# Energy density in a collision cascade, and when to expect a spike

Dear colleague,

If you lower the energy of a heavy-ion implant, you put less energy into each cascade, yet the energy per atom inside it can rise. The reason is geometric: the number of atoms sharing the energy can shrink faster than the energy itself. Here is the argument in full, followed by numbers for Bi$^+$ between 10 and 80 keV in a silicon-like target.

## Premises

1. The target is homogeneous, unbounded and random, with atomic density $N$. Moving particles undergo independent binary elastic collisions with atoms at rest.
2. Electronic loss is zero. No binding or displacement energy enters, so the whole ion energy $E$ is deposited through atomic collisions.
3. A projectile of energy $E$ transfers energy $T$ with the power-law cross section
$$d\sigma=A\left(\frac{E_s^2}{E\,T}\right)^{m}\frac{dT}{T},\qquad 0<T\le\gamma E,\qquad 0<m<1 .$$
Here $A$ is an area, $E_s$ an energy, and $\gamma=4M_1M_2/(M_1+M_2)^2$ for ion mass $M_1$ and target mass $M_2$.
4. Target recoils obey the same law with the same $m$, but with their own constants $A'$ and $E_s'$ and with $\gamma'=1$.

When I vary $N$ below, I hold the masses and all cross-section constants fixed.

## Step 1: one length governs the cascade

Write $T=tE$, so that $t$ is the fraction of energy transferred. The collision rate per unit path becomes
$$N\,d\sigma=\frac{t^{-1-m}\,dt}{L(E)},\qquad L(E)=\frac{1}{NA}\left(\frac{E}{E_s}\right)^{2m}.$$
Energy and density enter this rate through $L$ alone. For recoils the corresponding length is $L'(E)=(E/E_s')^{2m}/(NA')$. The ratio $L'/L$ depends on neither $E$ nor $N$.

Now build a cascade collision by collision. To keep the number of collisions finite, ignore transfers with $t<\delta$, and let a particle deposit its energy on the spot once it falls below a fraction $\eta$ of the initial ion energy. Each step needs three ingredients:

- **A free path.** Measured in units of $L$ (or $L'$), its distribution is independent of $E$ and $N$.
- **A fraction $t$.** Its distribution is independent of $E$ and $N$.
- **Directions after the collision.** Elastic kinematics fixes the polar angles from $t$ and the mass ratio; the azimuth is uniformly distributed.

Start a second cascade with a different initial energy, and perhaps a different density, using the same random choices. Corresponding particles carry the same fraction of their initial ion energy. Since $L$ and $L'$ are both proportional to $E^{2m}/N$, every free path is multiplied by one common factor, the ratio of the two values of $E^{2m}/N$ at the initial energies. The second cascade is therefore a geometrically similar copy of the first.

This holds for every $\delta$ and $\eta$, so it survives the limit $\delta,\eta\to0$. The omitted soft collisions vanish in that limit: their energy loss and their mean squared deflection are both proportional to $t$ at small $t$, and $\int_0^\delta t\,t^{-1-m}dt$ tends to zero for $m<1$. Hence
$$\text{every cascade dimension}\;\propto\;\frac{E^{2m}}{N}.$$

**A check on the mean ion path.** Let $P(E)$ be the mean path length of the ion until it comes to rest. Over a short path $ds$ the ion either collides or continues unchanged:
$$P(E)=ds+N\,ds\int d\sigma\,P(E-T)+\left(1-N\,ds\int d\sigma\right)P(E).$$
Rearranging gives
$$1=N\int d\sigma\,[P(E)-P(E-T)] .$$
Insert $P=pL(E)$ and use $L(E-T)=(1-t)^{2m}L(E)$. The energy cancels, leaving
$$\frac1p=\int_0^{\gamma}t^{-1-m}\left[1-(1-t)^{2m}\right]dt .$$
The bracket behaves as $2mt$ at small $t$, so the integral converges. The mean path thus obeys the same scaling, with a known prefactor.

## Step 2: from dimensions to energy per atom

We need a convention for the cascade volume. In each cascade, take the energy-weighted spread of the deposit about that cascade's own centroid. Average the squared spreads over cascades, and call the resulting root-mean-square values $s_x$ along the beam and $s_y=s_z$ across it. I take these to be finite and nonzero.

Replace the deposit by a uniformly filled ellipsoid with the same spreads. For semi-axis $a$ along $x$ and transverse semi-axes $b$,
$$\langle x^2\rangle=\frac{\int_{-a}^{a}x^2\,\pi b^2(1-x^2/a^2)\,dx}{\tfrac43\pi ab^2}=\frac{a^2}{5}.$$
The same result holds along the other axes after relabelling. Each semi-axis is therefore $\sqrt5$ times its spread, and
$$V=\frac{4\pi}{3}\,5^{3/2}\,s_xs_y^2 .$$

By similarity, $s_x=k_xP$ and $s_y=k_yP$, with $k_x$ and $k_y$ independent of $E$ and $N$. The number of atoms in the volume is
$$n=NV\;\propto\;N\left(\frac{E^{2m}}{N}\right)^3=\frac{E^{6m}}{N^2}.$$
The mean deposited energy per atom is $\theta=E/n$, so
$$\boxed{\;\theta\;\propto\;N^2E^{\,1-6m}\;}$$

Two powers of $N$ survive because three come from the shrinking volume and one is lost to the larger number of atoms per unit volume. The energy exponent follows from
$$\frac{\partial\ln\theta}{\partial\ln E}=1-6m .$$
Energy per atom falls with increasing energy for $m>1/6$, is constant at $m=1/6$, and rises for $m<1/6$.

## Step 3: the spike window

I call a cascade a spike when two conditions hold: $\theta\ge\theta_c$, so that the average atom in the volume receives enough energy, and $n\ge n_c$, so that enough atoms share it. These criteria apply to the energy deposited by the binary-collision stage. They do not describe the subsequent motion of the heated atoms.

Let $\theta_0$ and $n_0$ be the values at a reference energy $E_0$. For $m>1/6$ the conditions become
$$E_n\le E\le E_\theta,\qquad E_n=E_0\left(\frac{n_c}{n_0}\right)^{1/(6m)},\qquad E_\theta=E_0\left(\frac{\theta_0}{\theta_c}\right)^{1/(6m-1)} .$$
Lowering the energy into this window favours a spike; lowering it below $E_n$ leaves too few atoms.

Since $n_0\propto N^{-2}$ and $\theta_0\propto N^2$ at fixed $E_0$,
$$E_n\propto N^{1/(3m)},\qquad E_\theta\propto N^{2/(6m-1)},\qquad \frac{E_\theta}{E_n}\propto N^{1/[3m(6m-1)]}.$$
The last exponent is positive. A denser target therefore moves both edges upward and widens their ratio.

## Bismuth into a silicon-like target

For the cross section I use the power-law form of Lindhard, Nielsen and Scharff with Thomas–Fermi screening:
$$A=\frac{\pi}{2}\lambda a_s^2\left(\frac{M_1}{M_2}\right)^m,\qquad E_s=\frac{2Z_1Z_2e^2}{4\pi\varepsilon_0a_s},\qquad a_s=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},$$
where $a_0$ is the Bohr radius and $e$ the elementary charge.

The given inputs are $Z_1=$ 83, $Z_2=$ 14, $M_1=$ 208.98 amu and $M_2=$ 28.085 amu. The assumed model parameters are:

- exponent $m=1/3$ and cross-section coefficient $\lambda=$ 1.3;
- atomic density $N=$ 5 × 10²² $\mathrm{cm^{-3}}$;
- relative spreads $k_x=$ 0.2 and $k_y=$ 0.15;
- spike thresholds $\theta_c=$ 0.4 eV per atom and $n_c=$ 1000 atoms.

They give $a_s=$ 9.40 pm, $E_s=$ 356 keV, $\gamma=$ 0.418 and $p=$ 1.73. At 10 keV,
$$L=\frac{(E/E_s)^{2/3}}{NA}$$
is 5.25 nm, so the mean ion path $P=pL$ is 9.10 nm. The volume formula gives $V=$ 159 nm³. Multiplication by $N$ gives $n=$ 7930 atoms, and division of the ion energy by $n$ gives $\theta=$ 1.26 eV per atom.

Repeating the calculation at the other energies gives:

| $E$ (keV) | $P$ (nm) | $n$ (atoms) | $\theta$ (eV per atom) |
|---:|---:|---:|---:|
| 10 | 9.10 | 7930 | 1.26 |
| 20 | 14.4 | 3.17 × 10⁴ | 0.630 |
| 40 | 22.9 | 1.27 × 10⁵ | 0.315 |
| 80 | 36.4 | 5.08 × 10⁵ | 0.158 |

For $m=1/3$ the law reads $\theta\propto N^2/E$. From the first row to the last, the energy grows by a factor of 8, the number of atoms by 64, and the energy per atom falls by 8.

The window runs from $E_n=$ 3.55 keV to $E_\theta=$ 31.5 keV. In this model the cascades at 10 and 20 keV meet both spike criteria, while those at 40 and 80 keV fail the energy-per-atom criterion. Doubling $N$ with everything else fixed would double $E_n$ and quadruple $E_\theta$. These energies belong to the model, since they rest on its assumed spreads, density, cross section and thresholds.

Ion energy $E$ is varied here at fixed $N=$ 5 × 10²² $\mathrm{cm^{-3}}$ and $m=1/3$, with the other model parameters as listed above, and the curve shows the energy per atom $\theta$. It falls to the threshold $\theta_c$ at $E_\theta$, the upper edge of the spike window. At the lower edge $E_n$, $\theta$ is still well above $\theta_c$; below it the cascade contains too few atoms.

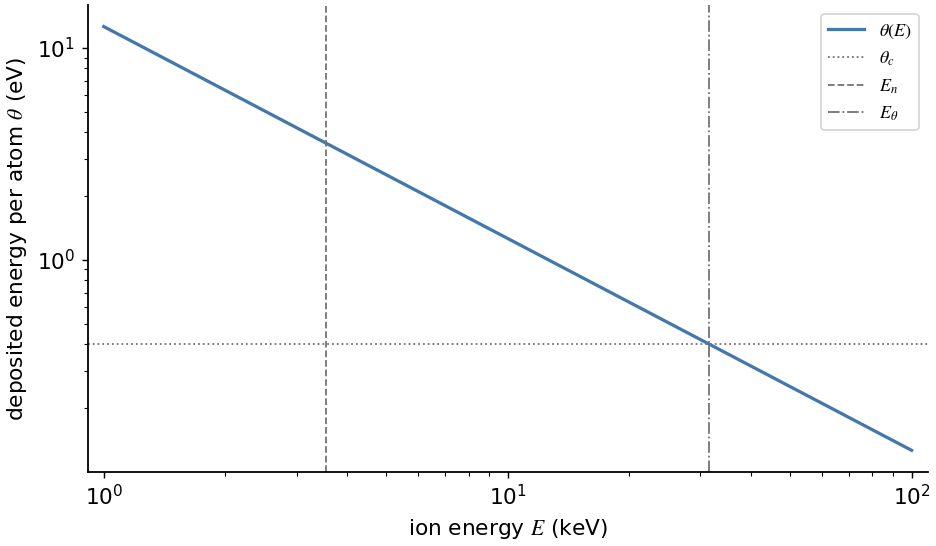

